# Choosing a barrier height for a low-resistance junction

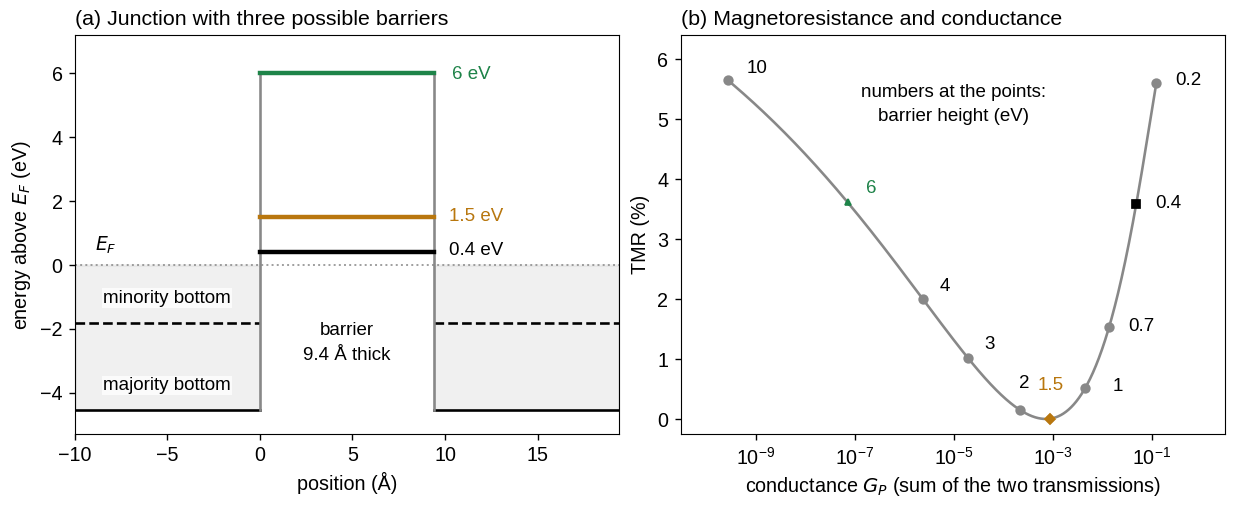

We need a junction for a low-resistance sensor, read at a few millivolts, with a magnetoresistance of at least 3 %. Which barrier height do we order?

Start on the right, with the black square and the green triangle. Lay a ruler across them: they sit at practically the same TMR. Now follow the ruler sideways. Nearly six decades of conductance separate them, so for our sensor the 0.4 eV barrier wins over the 6 eV one.

Could we rescue the high barrier by thinning it? At 6 eV the decay constant is $\kappa \approx 0.96$ Å$^{-1}$, so each ångström removed gains a factor $e^{2\kappa} \approx 7$. Making up the whole gap takes about 7 Å out of the 9.4 Å you see in panel (a). What remains is roughly one atomic layer, which is hardly a barrier you can specify.

Next, the tolerance. Draw a horizontal line at 3 %. On the right-hand branch it cuts the curve a little below the black square, just under 0.5 eV. That is our ceiling. Going up the branch from there, TMR and conductance improve together, so there is no trade-off between them over the range drawn. I would order 0.3 eV and accept ±0.1 eV: the whole window then lies between the top two markers on this branch, above our line.

Overshooting is costly. Slide down to the orange diamond and the signal has practically gone, although the electrodes are as spin-split as before. For these free-electron bands at normal incidence, the tunnelling polarisation carries the factor

$$\frac{w^2-a_\uparrow a_\downarrow}{w^2+a_\uparrow a_\downarrow},$$

with $w=\kappa/m_b$ in the barrier and $a=k/m$ for each spin in the electrodes. It changes sign near the diamond. To its right, minority electrons tunnel better; to its left, majority electrons do. Two identical electrodes enter as the square of the polarisation, so both branches rise.

That sign matters if you replace one electrode by a material whose tunnelling polarisation stays positive. Our 0.3 eV barrier would then give an inverse TMR, with the antiparallel state conducting better.

If your purpose is instead a high-resistance element with the same 3 %, use the left-hand branch. The line cuts it between 4 and 6 eV, and the slope per electronvolt is far gentler: from 6 down to 4 eV you lose about 0.8 points per eV, against about 7 between 0.4 and 0.7 eV. There, 6 eV is a comfortable order.

These heights hold for this electrode and barrier mass. Crystalline barriers that filter by orbital symmetry can give far larger TMR and need a different chart.

The calculation behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
